# Qubit relaxation by quasiparticle tunnelling in a split transmon

A split transmon is a capacitance $C$ shunted by a superconducting loop that contains two tunnel junctions. A quasiparticle, an unpaired excitation of the superconductor, can cross either junction and carry off the energy $\hbar\omega$ of the excited qubit. We calculate the rate $\Gamma$ of this process twice: from transitions between quantum states, and from the conductance that a junction presents to a classical voltage.

## Circuit, electrodes and conventions

**The circuit.** Let $e>0$ be the elementary charge, $E_C=e^2/2C$ the charging energy and $\Phi_0=h/2e$ the flux quantum. A junction with phase difference $\varphi$ has the voltage $V=\hbar\dot\varphi/2e$ and stores the energy $-E_J\cos\varphi$. We set the loop inductance to zero, so a static flux $\Phi$ fixes the two junction phases at $\bar\varphi\pm\eta$, with $\eta=\pi\Phi/\Phi_0$. With $n$ the capacitor charge in units of $2e$ and $[\bar\varphi,n]=i$,

$$H=4E_Cn^2-E_{J1}\cos(\bar\varphi+\eta)-E_{J2}\cos(\bar\varphi-\eta).$$

Define $E_\Sigma=E_{J1}+E_{J2}$ and the asymmetry $d=(E_{J1}-E_{J2})/E_\Sigma$, with $0<d<1$. The two cosine terms add to $-E_{\rm eff}\cos(\bar\varphi+\theta)$, where the positive energy $E_{\rm eff}$ and the angle $\theta$ follow from

$$E_{\rm eff}\,e^{i\theta}=E_\Sigma(\cos\eta+i\,d\sin\eta).\tag{1}$$

At the potential minimum the junctions rest at the phases $\varphi_{01}=\eta-\theta$ and $\varphi_{02}=-\eta-\theta$. The depth of that minimum gives

$$E_{J1}\cos\varphi_{01}+E_{J2}\cos\varphi_{02}=E_{\rm eff}.\tag{2}$$

We take $E_{\rm eff}\gg E_C$ and expand to second order in the displacement $\chi=\bar\varphi+\theta$. The circuit is then a harmonic oscillator, whose two lowest states form the qubit:

$$\hbar\omega=\sqrt{8E_{\rm eff}E_C},\qquad |\langle0|\chi|1\rangle|^2=\frac{4E_C}{\hbar\omega}.\tag{3}$$

Each derivation treats one junction, with Josephson energy $E_J$ and phase $\varphi=\varphi_0+\chi$, while $\omega$ belongs to the whole circuit.

**The electrodes.** Both are BCS superconductors with the same gap $\Delta$ and the same normal-state density of states $N_0$, counted per spin, volume and energy. An orbital at energy $\xi$ from the Fermi level gives a quasiparticle of energy $E=\sqrt{\xi^2+\Delta^2}$. Its electron amplitude $u$ and hole amplitude $v$ are positive and obey

$$u^2+v^2=1,\qquad u^2-v^2=\frac{\xi}{E},\qquad 2uv=\frac{\Delta}{E}.\tag{4}$$

Each energy has an electron-like branch ($\xi>0$) and a hole-like branch ($\xi<0$), which differ by the exchange of $u$ and $v$. In functions of $E$, the symbol $\xi$ means the positive root.

The occupation $f(E)$ is taken to be the same for both spins, both branches and both electrodes, and it need not be thermal. Counting spins and branches, the quasiparticle density and its dimensionless form are

$$n_{\rm qp}=4N_0\int_\Delta^\infty\frac{E}{\xi}f\,dE,\qquad x_{\rm qp}=\frac{n_{\rm qp}}{2N_0\Delta}=\frac2\Delta\int_\Delta^\infty\frac E\xi f\,dE.\tag{5}$$

**Cold quasiparticles.** A prime marks a quantity evaluated at $E'=E+\hbar\omega$. We require $\hbar\omega<2\Delta$, so that the qubit cannot break a pair. "Cold" means that $f\ll1$ and that $f$ is confined to a strip of width $\epsilon\ll\hbar\omega$ above the gap, so that $f'=0$.

Both routes lead to the two integrals

$$I_\pm=\int_\Delta^\infty\frac{EE'\pm\Delta^2}{\xi\xi'}\,f\,dE.$$

For $\epsilon/\hbar\omega\to0$, the factor $(EE'\pm\Delta^2)/E\xi'$ can be evaluated at $E=\Delta$, where $\xi'=\sqrt{\hbar\omega(2\Delta+\hbar\omega)}$. What remains is the integral in Eq. (5), so

$$I_\pm=\frac{x_{\rm qp}\Delta}{2}\,\kappa^{\pm1},\qquad \kappa=\sqrt{1+\frac{2\Delta}{\hbar\omega}}.\tag{6}$$

## Route 1: the golden rule

### Write tunnelling in terms of quasiparticles

Label real orbitals in the left and right electrodes by $l$ and $r$, and couple them by a constant real matrix element $w$. An electron has half the charge of a pair and acquires half the phase:

$$H_T=w\sum_{l,r,\sigma}\left(e^{i\varphi/2}c^\dagger_{r\sigma}c_{l\sigma}+e^{-i\varphi/2}c^\dagger_{l\sigma}c_{r\sigma}\right).$$

Here $c$ removes an electron of spin $\sigma$, and $\varphi$ is an operator acting on the qubit. The Bogoliubov transformation to quasiparticle operators $\gamma$ reads $c_\uparrow=u\gamma_\uparrow+v\gamma^\dagger_\downarrow$ and $c_\downarrow=u\gamma_\downarrow-v\gamma^\dagger_\uparrow$. Inserting it produces two kinds of term, together with their Hermitian conjugates.

The transfer term $\gamma^\dagger_{r\sigma}\gamma_{l\sigma}$ moves a quasiparticle across the barrier. Its coefficient is $wM$, with

$$M=u_lu_re^{i\varphi/2}-v_lv_re^{-i\varphi/2}=(u_lu_r-v_lv_r)\cos\frac\varphi2+i(u_lu_r+v_lv_r)\sin\frac\varphi2.\tag{7}$$

At the gap edge $u=v$, so the electron and hole contributions cancel in the cosine and add in the sine.

The pair term $\gamma^\dagger_{r\uparrow}\gamma^\dagger_{l\downarrow}$ creates one quasiparticle on each side. Its coefficient is $w(u_rv_le^{i\varphi/2}+u_lv_re^{-i\varphi/2})$, and the term with reversed spins has the opposite sign.

### Express the coupling through the Josephson energy

Hold $\varphi$ fixed, with the electrodes in their ground state. In second-order perturbation theory each pair term lowers the energy by its squared modulus divided by $E_l+E_r$. By Eq. (4), the phase-dependent part of that squared modulus is $w^2\Delta^2\cos\varphi/2E_lE_r$.

Let $g=w^2\nu_L\nu_R$, where $\nu_{L,R}$ is $N_0$ times the electrode volume. Summing over orbitals and the two spin arrangements gives the energy $-E_J\cos\varphi$, with

$$E_J=g\iint\frac{\Delta^2\,d\xi_l\,d\xi_r}{E_lE_r(E_l+E_r)}=g\Delta\iint\frac{d\alpha_l\,d\alpha_r}{\cosh\alpha_l+\cosh\alpha_r}=\pi^2g\Delta.\tag{8}$$

The integrals run over the whole real line, and the second form uses $\xi=\Delta\sinh\alpha$. In the variables $(\alpha_l\pm\alpha_r)/2$ it factors into two copies of $\int d\alpha/\cosh\alpha=\pi$.

### Sum the transitions

In a relaxation event the qubit goes from $|1\rangle$ to $|0\rangle$ while a quasiparticle crosses and goes from $E$ to $E'$. Define

$$m_s=\langle0|\sin(\varphi/2)|1\rangle,\qquad m_c=\langle0|\cos(\varphi/2)|1\rangle.$$

For real qubit wave functions both are real, so $|\langle0|M|1\rangle|^2$ has no cross term. The four combinations of initial and final branch give

$$\sum_{\rm branches}(u_lu_r\pm v_lv_r)^2=2(uu'\pm vv')^2+2(uv'\pm vu')^2=2\left(1\pm\frac{\Delta^2}{EE'}\right).$$

Fermi's golden rule supplies the prefactor $2\pi/\hbar$. Two spins and two directions of crossing supply a factor 4, and the conversion from $\xi$ to $E$ on both sides supplies $EE'/\xi\xi'$. The initial state must be occupied and the final state empty, so

$$\Gamma=\frac{16\pi g}{\hbar}\int_\Delta^\infty\frac{m_s^2(EE'+\Delta^2)+m_c^2(EE'-\Delta^2)}{\xi\xi'}\,f(1-f')\,dE.\tag{9}$$

For cold quasiparticles, Eqs. (6) and (8) turn this into

$$\Gamma=\frac{8E_J}{\pi\hbar}\,x_{\rm qp}\left(\kappa\,m_s^2+\frac{m_c^2}{\kappa}\right).\tag{10}$$

When $\hbar\omega\ll2\Delta$ and $|m_c|\ll\kappa|m_s|$, the first term dominates and $\kappa\to\sqrt{2\Delta/\hbar\omega}$:

$$\boxed{\;\Gamma=\left|\langle0|\sin\frac\varphi2|1\rangle\right|^2\frac{8E_J}{\pi\hbar}\,x_{\rm qp}\sqrt{\frac{2\Delta}{\hbar\omega}}\;}\tag{11}$$

### Insert the oscillator states

Expand the sine and cosine of $(\varphi_0+\chi)/2$ to first order in $\chi$. The constant terms drop out because the two states are orthogonal, and Eq. (3) gives

$$m_s^2=\frac{E_C}{\hbar\omega}\cos^2\frac{\varphi_0}2,\qquad m_c^2=\frac{E_C}{\hbar\omega}\sin^2\frac{\varphi_0}2.\tag{12}$$

The rate due to one junction is therefore

$$\Gamma=\frac{8E_JE_C\,x_{\rm qp}}{\pi\hbar^2\omega}\left[\kappa\,\frac{1+\cos\varphi_0}{2}+\frac1\kappa\,\frac{1-\cos\varphi_0}{2}\right].\tag{13}$$

## Route 2: wave scattering and circuit damping

### Set up the waves

Now let $\varphi(t)$ be a classical signal. Describe the barrier by independent channels, each with an energy-independent transmission probability $\tau\ll1$. The Landauer formula gives its normal-state conductance as $G_N=(e^2/\pi\hbar)\sum\tau$.

In either electrode let $y$ be the distance from the barrier, and write a channel's wave function as $\psi_+e^{ik_Fy}+\psi_-e^{-ik_Fy}$. Each envelope has an electron and a hole component. For a gap far below the Fermi energy, the envelopes obey the linearised Bogoliubov–de Gennes equation

$$i\hbar\,\partial_t\psi_\pm=\left(\mp i\hbar v_F\sigma_z\partial_y+\Delta\sigma_x\right)\psi_\pm,$$

where $k_F$ and $v_F$ are the Fermi wave number and velocity, and the Pauli matrices act on the two components.

For $E>\Delta$ the solutions travel at the speed $v_F\xi/E$. Outgoing waves vary as $e^{i\xi y/\hbar v_F}$ and have the components $(u,v)$ in $\psi_+$ and $(v,u)$ in $\psi_-$. Incoming waves have these two vectors exchanged.

We choose the gauge in which $\Delta$ is real and the phase appears in the barrier's scattering matrix, written in the basis (left, right):

$$S=\begin{pmatrix}\sqrt{1-\tau}&i\sqrt\tau\,e^{-i\varphi/2}\\ i\sqrt\tau\,e^{i\varphi/2}&\sqrt{1-\tau}\end{pmatrix}.$$

At $y=0$ the electron components obey $\psi_+=S\psi_-$. The hole components obey the complex-conjugate condition with the directions reversed, $\psi_-=S^*\psi_+$, which by unitarity is $\psi_+=S^T\psi_-$. On the right side the two conditions combine into

$$\psi_+^R=\sqrt{1-\tau}\;\psi_-^R+i\sqrt\tau\,e^{i\varphi\sigma_z/2}\,\psi_-^L.\tag{14}$$

### Find the Josephson energy from the bound state

For a static phase and an energy below the gap, put $E=\Delta\cos\beta$ and $\xi=i\Delta\sin\beta$. The outgoing waves become decaying waves with $u/v=e^{i\beta}$. Let $\mathbf A$ and $\mathbf B$ hold their left and right amplitudes in $\psi_+$ and $\psi_-$. The boundary conditions are $u\mathbf A=vS\mathbf B$ and $v\mathbf A=uS^T\mathbf B$, and a nonzero solution requires

$$\det\left(e^{-i\beta}S-e^{i\beta}S^T\right)=4\left(\tau\sin^2\frac\varphi2-\sin^2\beta\right)=0.$$

This gives the Andreev level $E_A=\Delta\sqrt{1-\tau\sin^2(\varphi/2)}$. By Beenakker's short-junction theorem, valid for an energy-independent $S$, the phase-dependent part of the ground-state energy is $-E_A$ per channel. To first order in $\tau$ this is $-\Delta+\tau\Delta(1-\cos\varphi)/4$, so

$$E_J=\frac\Delta4\sum\tau=\frac{\pi\hbar\Delta}{4e^2}\,G_N.\tag{15}$$

### Drive the junction

Let $\varphi=\varphi_0+a\cos\omega t$ with $a\ll1$, and send in an electron-like wave of unit amplitude from the left. At zeroth order in $\sqrt\tau$ it is totally reflected, and $\psi_-^L=(u,v)\,e^{-iEt/\hbar}$ at the barrier.

To first order in $a$, the part of $e^{i\varphi\sigma_z/2}$ that varies as $e^{-i\omega t}$ has the coefficient $(ia/4)\,\sigma_ze^{i\varphi_0\sigma_z/2}$. Through Eq. (14) it launches outgoing waves on the right at the sideband energy $E'$. Their amplitudes $A$ and $B$ satisfy

$$A\begin{pmatrix}u'\\v'\end{pmatrix}-B\begin{pmatrix}v'\\u'\end{pmatrix}=-\frac{a\sqrt\tau}{4}\begin{pmatrix}u\,e^{i\varphi_0/2}\\-v\,e^{-i\varphi_0/2}\end{pmatrix}.$$

Solving with $u'^2-v'^2=\xi'/E'$ gives

$$A=-\frac{a\sqrt\tau}{4}\frac{E'}{\xi'}\left(uu'e^{i\varphi_0/2}+vv'e^{-i\varphi_0/2}\right),$$

$$B=-\frac{a\sqrt\tau}{4}\frac{E'}{\xi'}\left(uv'e^{i\varphi_0/2}+vu'e^{-i\varphi_0/2}\right).$$

A sideband on the left requires two crossings, so its probability is of order $\tau^2$ and is dropped. The probability of gaining the energy $\hbar\omega$ is then $|A|^2+|B|^2$ times the ratio of outgoing to incoming speed:

$$p=\left(|A|^2+|B|^2\right)\frac{\xi'/E'}{\xi/E}=\frac{\tau a^2}{16}\,\frac{EE'+\Delta^2\cos\varphi_0}{\xi\xi'}.\tag{16}$$

The sum $|A|^2+|B|^2$ is unchanged by exchanging $u$ with $v$ or by reversing $\varphi_0$. Equation (16) thus holds for both branches and both sides of incidence. It is symmetric in $E$ and $E'$, so it also gives the probability of the step down from $E'$ to $E$.

### Convert absorbed power into a conductance

Each channel has eight incoming streams: two spins, two branches and two sides. Each stream delivers $f\,dE/2\pi\hbar$ quasiparticles per unit time. Subtracting downward from upward steps gives the absorbed power

$$P=\hbar\omega\,\frac{8}{2\pi\hbar}\sum_{\rm channels}\int_\Delta^\infty p\,(f-f')\,dE.\tag{17}$$

The numerator in Eq. (16) splits as $(EE'+\Delta^2)\cos^2(\varphi_0/2)+(EE'-\Delta^2)\sin^2(\varphi_0/2)$. For cold quasiparticles, therefore,

$$P=\frac{\omega a^2\sum\tau}{4\pi}\left(I_+\cos^2\frac{\varphi_0}2+I_-\sin^2\frac{\varphi_0}2\right).$$

The voltage amplitude is $V_0=\hbar\omega a/2e$. Defining the conductance by $P=GV_0^2/2$ and using Eq. (6), we obtain

$$G=G_N\,\frac{x_{\rm qp}\Delta}{\hbar\omega}\left(\kappa\cos^2\frac{\varphi_0}2+\frac1\kappa\sin^2\frac{\varphi_0}2\right).\tag{18}$$

### Damp the oscillator

The resonator stores the energy $CV_0^2/2$ and loses the power $GV_0^2/2$, so its energy decays at the rate $G/C$. We invoke the correspondence for a linear oscillator with weak linear damping: its mean energy above the ground state decays at the classical rate. For an oscillator prepared in $|1\rangle$ in a cold environment, that energy is $\hbar\omega$ times the probability of remaining in $|1\rangle$. Hence $\Gamma=G/C$.

Equation (15) and $e^2/C=2E_C$ give $G_N\Delta/C=8E_JE_C/\pi\hbar$, so

$$\Gamma=\frac GC=\frac{8E_JE_C\,x_{\rm qp}}{\pi\hbar^2\omega}\left(\kappa\cos^2\frac{\varphi_0}2+\frac1\kappa\sin^2\frac{\varphi_0}2\right).$$

This is Eq. (13). Rewritten with the matrix elements of Eq. (12), it gives Eq. (10) and its limit, Eq. (11).

## The transmon and its flux dependence

**One unbiased junction.** For $\varphi_0=0$ and $\hbar^2\omega^2=8E_JE_C$, Eq. (13) becomes $\Gamma=x_{\rm qp}\kappa\omega/\pi$. For $\hbar\omega\ll2\Delta$,

$$\Gamma=\frac{x_{\rm qp}}{\pi}\sqrt{\frac{2\Delta\,\omega}{\hbar}}.\tag{19}$$

**Phase bias.** At fixed $E_J$, $E_C$ and $\omega$, a bias multiplies a junction's leading term by $(1+\cos\varphi_0)/2$, which vanishes at $\varphi_0=\pi$. The second term of Eq. (13) survives there and leaves the fraction $1/\kappa^2=\hbar\omega/(2\Delta+\hbar\omega)$ of the unbiased rate.

**Two junctions.** We take the junctions to act independently and to see the same $x_{\rm qp}$, so their rates add. By Eq. (2), the weights $E_{Jj}(1\pm\cos\varphi_{0j})/2$ sum to $(E_\Sigma\pm E_{\rm eff})/2$. With the zero-flux frequency $\omega_m=\sqrt{8E_\Sigma E_C}/\hbar$, the total is

$$\Gamma=\frac{x_{\rm qp}}{2\pi\omega}\left[\kappa\,(\omega_m^2+\omega^2)+\frac{\omega_m^2-\omega^2}{\kappa}\right].\tag{20}$$

For $\hbar\omega\ll2\Delta$ this reduces to

$$\Gamma=\frac{x_{\rm qp}}{\pi}\sqrt{\frac{2\Delta\,\omega}{\hbar}}\;\frac{\omega_m^2+\omega^2}{2\omega^2},\tag{21}$$

which equals Eq. (19) at zero flux.

Put $\rho=\omega/\omega_m$, which falls from 1 to $\sqrt d$ as the flux goes from zero to $\Phi_0/2$. Equation (21) gives $\Gamma(\Phi)/\Gamma(0)=(\rho^{1/2}+\rho^{-3/2})/2$. Its derivative with respect to $\rho$ is $(\rho^2-3)/4\rho^{5/2}$, which is negative on this interval. **At fixed $x_{\rm qp}$, tuning the qubit down in frequency raises its relaxation rate.**

At $\Phi_0/2$, Eq. (1) gives $\theta=\pi/2$, so $\varphi_{01}=0$ and $\varphi_{02}=-\pi$. The weaker junction loses its leading term, but the stronger junction is unbiased. Equation (21) then gives $(1+d)/2d^{3/4}$ times the zero-flux rate.

### A model device

Take the assumed parameters $\Delta$ = 0.2 meV, $E_C/h$ = 0.25 GHz, $E_\Sigma/h$ = 25 GHz, $d$ = 0.4 and $x_{\rm qp}$ = 10⁻⁷. With an assumed $N_0$ = 2 × 10²² eV⁻¹ cm⁻³, the quasiparticle density is 8.0 × 10¹¹ cm⁻³. Over the tuning range, $E_{\rm eff}/E_C$ is at least 40 and $\hbar\omega/2\Delta$ is at most 0.073.

The table lists the model's junction rates from Eq. (13) and its lifetime $T_1=1/\Gamma$, with no other loss channel included.

| $\Phi/\Phi_0$ | $\omega/2\pi$ (GHz) | Junction 1 (s⁻¹) | Junction 2 (s⁻¹) | $T_1$, Eq. (20) (ms) | $T_1$, Eq. (21) (ms) |
|---|---|---|---|---|---|
| 0 | 7.07 | 3790 | 1630 | 0.185 | 0.191 |
| 1/3 | 5.51 | 5220 | 1140 | 0.157 | 0.164 |
| 1/2 | 4.47 | 7450 | 141 | 0.132 | 0.137 |

At half a flux quantum the weaker junction contributes 1.9 percent of the total rate. By Eq. (15), the two junctions in parallel have a normal-state resistance of 6240 Ω. At zero flux their quasiparticle loss is that of a resistance $1/G$ = 2.38 × 10⁹ Ω across the capacitor.

How do the two junctions share the loss as the flux tunes the qubit down? The plot shows their rates and the total for the model device, at fixed $d$ = 0.4 and $x_{\rm qp}$ = 10⁻⁷: the weaker junction's rate falls almost to zero at $\Phi_0/2$, but the stronger junction's rate grows by more, so the total rises by a factor of 1.4. The limit $\hbar\omega\ll2\Delta$, Eq. (21), follows the same trend and lies below Eq. (20) by 3.5 percent at zero flux and 4.1 percent at $\Phi_0/2$.

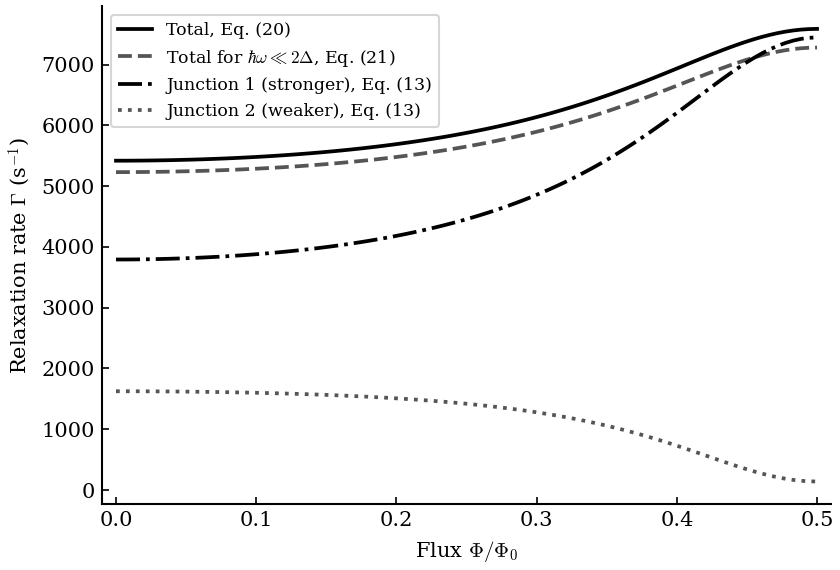

## What each route assumes

**Both routes** use BCS electrodes with equal gaps and one occupation $f(E)$ that the qubit does not alter. Both work to lowest order in the barrier transmission, use the static ground-state value of $E_J$ with a fixed total capacitance, and require $\Gamma\ll\omega$. The reduction to the single number $x_{\rm qp}$ uses $f\ll1$ and $\epsilon\ll\hbar\omega<2\Delta$. Equations (11), (19) and (21) add $\hbar\omega\ll2\Delta$, and Eq. (11) also requires $|m_c|\ll\kappa|m_s|$.

**Route 1** assumes:

- a constant tunnelling matrix element and a continuum of final states;
- quasiparticles that are initially uncorrelated with the qubit;
- real qubit wave functions confined to one potential well, so that the offset charge on the capacitor does not enter.

It does not use the harmonic approximation before Eq. (12). Equations (10) and (11) therefore also hold for an anharmonic well, with that well's states and transition frequency.

**Route 2** assumes:

- independent channels with an energy-independent scattering matrix, and a gap far below the Fermi energy;
- empty Andreev levels, so that the absorption comes from the incoming waves;
- $\tau\Delta\sin^2(\varphi_0/2)\ll\epsilon$, because solving Eq. (14) at the incident energy gives amplitudes with terms of order $\sqrt\tau\,(E/\xi)\sin(\varphi_0/2)$, which the expansion treats as small;
- a small classical phase oscillation and a linear resonator.

It yields a net damping rate, through the factor $f-f'$ in Eq. (17). Route 1 gives the downward rate through $f(1-f')$ in Eq. (9), and the upward rate by exchanging $f$ and $f'$. Since $f(1-f')-f'(1-f)=f-f'$, the ratio $G/C$ equals the downward minus the upward rate of the harmonic qubit. For cold quasiparticles the upward rate is zero, and both routes give the same $\Gamma$.